# Counting bound states: the Birman–Schwinger principle and the Bargmann bound

A neutral donor in a semiconductor can attract one more electron, because the electron's field polarises the donor and the induced dipole pulls the electron back. One integral over the potential can rule out a bound level and limits how many there are. This tutorial states the rule, derives it twice, and applies it to a model donor.

## 1. Statement and conventions

An electron of effective mass $m$ moves in a spherically symmetric potential $V(r)$. The zero of energy is the energy of an electron at rest far from the centre. The potential is real, continuous and bounded for $r\ge 0$, and it tends to zero as $r\to\infty$. Its attractive part is

$$V_-(r)=\max\{-V(r),\,0\}\ \ge 0,$$

which is taken to be nonzero somewhere and to satisfy $\int_0^\infty rV_-\,dr<\infty$.

For angular momentum $l$, write the wave function as $u(r)/r$ times a spherical harmonic, with $u(0)=0$. Dividing energies by $\hbar^2/2m$ gives

$$v=\frac{2m}{\hbar^2}V,\qquad w=\frac{2m}{\hbar^2}V_-,\qquad \kappa^2=\frac{2m}{\hbar^2}E,\qquad h_0=-\frac{d^2}{dr^2}+\frac{l(l+1)}{r^2}.$$

Here $E>0$ is a depth, so the energy under test is $-E$. A "level" means one eigenvalue of the radial problem; it stands for $2l+1$ orbital states, and spin is not counted.

**Birman–Schwinger principle.** For the attractive potential $-V_-$, the number of levels at or below $-E$ equals the number of eigenvalues $\mu\ge 1$ of

$$K_E=V_-^{1/2}(H_0+E)^{-1}V_-^{1/2}=w^{1/2}(h_0+\kappa^2)^{-1}w^{1/2}.$$

The number strictly below $-E$ equals the number of eigenvalues $\mu>1$.

**Bargmann bound.** For the full potential $V$, the number $N_l$ of levels with negative energy obeys

$$N_l\le\frac{J}{2l+1},\qquad J=\int_0^\infty r\,w(r)\,dr=\frac{2m}{\hbar^2}\int_0^\infty r\,V_-(r)\,dr .$$

The integral $J$ has no dimension. Since $N_l$ is a whole number, a level with angular momentum $l$ requires $J\ge 2l+1$.

## 2. First derivation: quadratic forms and a trace

### Step 1: turn the level count into a count for $K_E$

Set $A=h_0+\kappa^2$. Because $h_0\ge 0$, we have $A\ge\kappa^2>0$, so $A^{-1/2}$ exists and is bounded. A level of $h_0-w$ at or below $-\kappa^2$ is an eigenvalue of $A-w$ at or below zero. By the min–max principle, the number of these eigenvalues is the largest dimension of a subspace on which

$$\langle\psi,(A-w)\psi\rangle\le 0 .$$

Substitute $\psi=A^{-1/2}\varphi$. This substitution is one-to-one between the functions $\psi$ of finite kinetic energy and all square-integrable $\varphi$, so it preserves dimensions. The condition becomes

$$\langle\varphi,M\varphi\rangle\ge\langle\varphi,\varphi\rangle,\qquad M=A^{-1/2}\,w\,A^{-1/2}.$$

The operator $M$ is compact, as Step 2 shows through a finite trace. Let $n$ be the number of its eigenvalues $\mu\ge1$. On the span of their eigenvectors the condition holds, so the largest dimension is at least $n$. A subspace of dimension $n+1$ would contain a nonzero $\varphi$ orthogonal to all those eigenvectors. For that $\varphi$ we would have $\langle\varphi,M\varphi\rangle<\langle\varphi,\varphi\rangle$, which violates the condition. The largest dimension is therefore $n$.

Now put $B=w^{1/2}A^{-1/2}$. Then

$$M=B^\dagger B,\qquad K_E=BB^\dagger .$$

If $M\varphi=\mu\varphi$ with $\mu\neq0$, then $K_E(B\varphi)=\mu B\varphi$ and $B\varphi\ne0$. The map $B^\dagger$ leads back in the same way. So $M$ and $K_E$ share their nonzero eigenvalues with multiplicity, which proves the principle. Replacing $\le0$ by $<0$ throughout gives the strict version.

### Step 2: bound the count by a trace

The inverse $(h_0+\kappa^2)^{-1}$ is an integral operator. With $r_<$ and $r_>$ the smaller and larger of $r$ and $s$, its kernel is

$$g_\kappa(r,s)=\sqrt{rs}\;I_{l+1/2}(\kappa r_<)\,K_{l+1/2}(\kappa r_>),$$

where $I$ and $K$ with an index $l+1/2$ are modified Bessel functions. At $\kappa=0$ the two radial solutions are $r^{l+1}$ and $r^{-l}$. Their Wronskian is

$$(r^{l+1})'\,r^{-l}-r^{l+1}(r^{-l})'=2l+1,$$

so the kernel becomes

$$g_0(r,s)=\frac{r_<^{\,l+1}\,r_>^{-l}}{2l+1},\qquad g_0(r,r)=\frac{r}{2l+1}.$$

The two kernels are linked by the resolvent identity

$$g_0(r,s)-g_\kappa(r,s)=\kappa^2\int_0^\infty g_0(r,t)\,g_\kappa(t,s)\,dt .$$

Both factors under the integral are nonnegative, hence $g_\kappa(r,r)\le g_0(r,r)$.

The operator $K_E$ is positive and has the continuous kernel $w^{1/2}(r)\,g_\kappa(r,s)\,w^{1/2}(s)$. Mercer's theorem, used for a continuous positive kernel with integrable diagonal, equates the sum of its eigenvalues to the integral of the diagonal:

$$\sum_n\mu_n(E)=\int_0^\infty w(r)\,g_\kappa(r,r)\,dr\le\frac{1}{2l+1}\int_0^\infty r\,w(r)\,dr=\frac{J}{2l+1}.$$

The sum is finite. Hence $B$ is a Hilbert–Schmidt operator, and $M=B^\dagger B$ is compact, as Step 1 required.

Each eigenvalue $\mu\ge1$ contributes at least 1 to the sum, and no eigenvalue contributes a negative amount. So the number of levels of $h_0-w$ at or below $-E$ is at most $J/(2l+1)$. The right side does not depend on $E$. Letting $E\to0$ from above gathers every negative level, and the bound holds for the potential $-V_-$.

### Step 3: restore the repulsive part

Since $v\ge -w$, we have $h_0+v\ge h_0-w$ as quadratic forms. By min–max, no level of $h_0+v$ lies below the corresponding level of $h_0-w$. Repulsion therefore cannot raise the count, and the Bargmann bound holds for $V$.

## 3. Second derivation: moving levels and the price of a node

This route works with the radial differential equation. It uses neither a trace nor a min–max argument.

### Step 1: obtain the principle by turning up the coupling

Consider $h_0-gw$ with $0\le g\le1$. Let $\lambda(g)<0$ be one of its levels, with real eigenfunction $u$. The condition at $r=0$ fixes $u$ up to a factor, so the level is simple. Perturbation theory for an isolated simple level gives a smooth curve with slope

$$\frac{d\lambda}{dg}=-\frac{\int_0^\infty w\,u^2\,dr}{\int_0^\infty u^2\,dr}<0 .$$

The slope cannot vanish. The function $w$ is positive on some interval, and a solution that vanished throughout that interval would vanish everywhere. The same operator also obeys

$$\lambda(g)\ge-g\,w_{\max},$$

where $w_{\max}$ is the largest value of $w$.

Take a level with $\lambda(1)\le-\kappa^2$ and follow it as $g$ decreases. It rises steadily, and it must lie above $-\kappa^2$ once $g<\kappa^2/w_{\max}$. It therefore meets $-\kappa^2$ at one value of $g$ in $(0,1]$. Conversely, start from any such meeting point and increase $g$ to 1. The level falls, remains above $-w_{\max}$, and ends at or below $-\kappa^2$. Simple levels do not merge, so different meeting points belong to different curves. Thus

$$\#\{\text{levels}\le-E\}=\#\{g\in(0,1]:\ -\kappa^2\text{ is a level of }h_0-gw\}.$$

At a meeting point,

$$(h_0+\kappa^2)u=g\,w\,u .$$

Apply $w^{1/2}(h_0+\kappa^2)^{-1}$ to both sides and set $\varphi=w^{1/2}u$. The result is

$$\varphi=g\,K_E\,\varphi,$$

so $\mu=1/g\ge1$ is an eigenvalue of $K_E$. In the other direction, let $K_E\varphi=\varphi/g$ and define $u=g(h_0+\kappa^2)^{-1}w^{1/2}\varphi$. Then $w^{1/2}u=gK_E\varphi=\varphi$, and therefore $(h_0+\kappa^2)u=gwu$. Meeting points and eigenvalues $\mu\ge1$ correspond one to one, and both are simple. This is the principle again. Meeting points with $g<1$ give the strict version.

### Step 2: translate levels into nodes

For the bound, return to the full potential and let $u$ solve

$$u''=\left[\frac{l(l+1)}{r^2}+\kappa^2+v(r)\right]u,\qquad u\sim r^{l+1}\ \text{as}\ r\to0 .$$

Sturm's oscillation theorem, under the conditions on $V$ in Section 1, states that the number of levels strictly below $-E$ equals the number of zeros of $u$ in $r>0$. It remains to find how much attraction each zero requires.

### Step 3: find the price of one node

Between zeros of $u$, define

$$q(r)=\frac{r\,u'(r)}{u(r)}+l .$$

Differentiation gives

$$q'=\frac{u'}{u}+r\frac{u''}{u}-r\left(\frac{u'}{u}\right)^2 .$$

Insert $u'/u=(q-l)/r$ and the radial equation:

$$q'=\frac{(q-l)+l(l+1)-(q-l)^2}{r}+\kappa^2r+r\,v=\frac{q\,(2l+1-q)}{r}+\kappa^2r+r\,v .$$

In the strip $0\le q\le2l+1$ the first term is nonnegative. The second is positive, and $v\ge-w$. Therefore

$$q'\ge-r\,w(r)\qquad\text{whenever}\qquad 0\le q\le2l+1 .$$

Let the zeros of $u$ be $z_1<z_2<\dots$, and set $z_0=0$. Just below each zero $z_k$ with $k\ge1$, $q\to-\infty$. Just above it, $q\to+\infty$. At the origin, $u\sim r^{l+1}$ gives $q\to(l+1)+l=2l+1$.

On every interval $(z_{k-1},z_k)$, then, $q$ starts at or above the upper edge of the strip and ends below the lower edge. Let $r_2$ be the first point in the interval where $q=0$. Let $r_1$ be the last earlier point where $q=2l+1$, with $r_1=0$ if the first interval has no such point. Between $r_1$ and $r_2$ the function stays in the strip, so

$$-(2l+1)=\int_{r_1}^{r_2}q'\,dr\ge-\int_{r_1}^{r_2}r\,w\,dr .$$

Each node thus requires

$$\int_{z_{k-1}}^{z_k}r\,w(r)\,dr\ge2l+1 .$$

### Step 4: add the nodes

The intervals do not overlap. With $n$ zeros, addition gives $n(2l+1)\le J$. Hence the number of levels strictly below $-E$ is at most $J/(2l+1)$ for every $E>0$. Letting $E\to0$ gives $N_l\le J/(2l+1)$.

## 4. Worked model: an extra electron at a neutral donor

The model treats the neutral donor as a fixed polarisable centre in an isotropic semiconductor. All material parameters in this section are assumed: effective mass 0.2 $m_e$, relative permittivity $\varepsilon_r=$ 12, donor polarisability volume $\alpha_v=$ 140 nm³, and cut-off radius $b=$ 3 nm. The potential is

$$V(r)=-\frac{C}{(r^2+b^2)^2},\qquad C=\frac{\alpha_v e^2}{8\pi\varepsilon_0\varepsilon_r}.$$

For $r\gg b$ it becomes $-C/r^4$, the energy of the dipole induced by the electron's screened field.

**The bound.** Define the dimensionless strength

$$S=\frac{2mC}{\hbar^2b^2}=\frac{\alpha_v}{a\,b^2},\qquad a=\frac{4\pi\varepsilon_0\varepsilon_r\hbar^2}{me^2}.$$

Then $w=Sb^2/(r^2+b^2)^2$, and the integral is elementary:

$$J=Sb^2\int_0^\infty\frac{r\,dr}{(r^2+b^2)^2}=\frac S2 .$$

The assumed parameters give $a=$ 3.18 nm and $S=$ 4.90.

| $l$ | $J/(2l+1)$ | Largest $N_l$ allowed |
|---|---|---|
| 0 | 2.45 | 2 |
| 1 | 0.817 | 0 |

For $l\ge2$ the bound is smaller still, so those channels are empty too. One integral has restricted the model to at most two levels, both with $l=0$.

**The eigenvalues behind the bound.** For $l=0$ the zero-energy operator $K_0$ can be diagonalised by hand. Set $r=b\tan\theta$ with $0<\theta<\pi/2$, and include the factor $\sqrt{dr/d\theta}$ in the functions so that their norm is preserved. The kernel $w^{1/2}(r)\,r_<\,w^{1/2}(s)$ turns into

$$S\,\sin\theta_<\cos\theta_> .$$

Apart from the factor $S$, this is the Green's function of $-d^2/d\theta^2-1$ with zero values at both ends. Its eigenfunctions are $\sin2n\theta$ with $n=1,2,\dots$, and the eigenvalues of $K_0$ are

$$\mu_n=\frac{S}{4n^2-1}.$$

Their sum is $S/2$, which reproduces $J$.

The first two eigenvalues are 1.63 and 0.327. As $E\to0$, the difference $K_0-K_E$ is positive and its trace tends to zero, so each eigenvalue of $K_E$ rises to its value at $E=0$. The first one exceeds 1 for small enough $E$; the second stays below 1 for all $E>0$. The principle therefore gives one bound level with $l=0$, within the limit of two set by the trace.

**A design limit.** The bound excludes every bound level when $S<2$, that is, when

$$b>\sqrt{\frac{\alpha_v}{2a}},$$

or 4.70 nm with the other parameters unchanged. The eigenvalue $\mu_1=S/3$ places the threshold of this model at $S=3$, or $b=$ 3.83 nm. Between these two radii the bound permits a level that the model does not have.

The cut-off radius $b$ is varied in the figure, which shows $J$ and the first two eigenvalues of $K_0$ for $l=0$, with the effective mass 0.2 $m_e$, $\varepsilon_r=$ 12 and $\alpha_v=$ 140 nm³ held fixed. As $b$ grows, $\mu_1$ falls to 1 at 3.83 nm, while $J$ reaches 1 only at 4.70 nm. The second eigenvalue stays below 1 over the whole range shown, even where $J$ exceeds 2 and the bound would allow two levels.

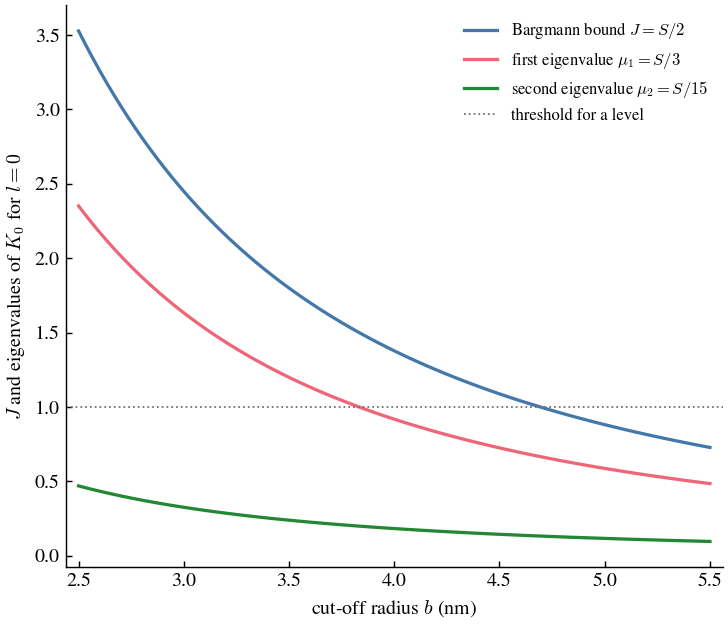

## 5. What each route assumes

Both derivations use the premises of Section 1: a spherically symmetric, real, continuous and bounded $V$ that vanishes at infinity, with a finite integral $J$.

**The first route** additionally uses:

- the min–max principle for levels below the continuum;
- a nonnegative $w$, so that $w^{1/2}$ is real and $K_E$ is a positive operator;
- Mercer's theorem, to replace the sum of eigenvalues by an integral over the diagonal;
- a comparison of quadratic forms, to pass from $-V_-$ to $V$.

Its counting step does not use the simplicity of levels or the radial form of the equation. That step carries over to a potential without spherical symmetry if $K_E$ is compact. The factor $r/(2l+1)$ in the bound does rely on the radial equation.

**The second route** additionally uses:

- simple levels, supplied by the radial equation and its condition at $r=0$;
- smooth motion of an isolated simple level with the coupling $g$;
- Sturm's oscillation theorem, to equate levels with nodes;
- the behaviour $u\sim r^{l+1}$ at the origin, which makes the first node cost as much as the later ones.

Its node argument accepts a potential of either sign directly, because it needs no more than $v\ge-w$. It also locates the attraction: each interval between successive nodes, including the one that starts at the origin, must contribute at least $2l+1$ to $J$.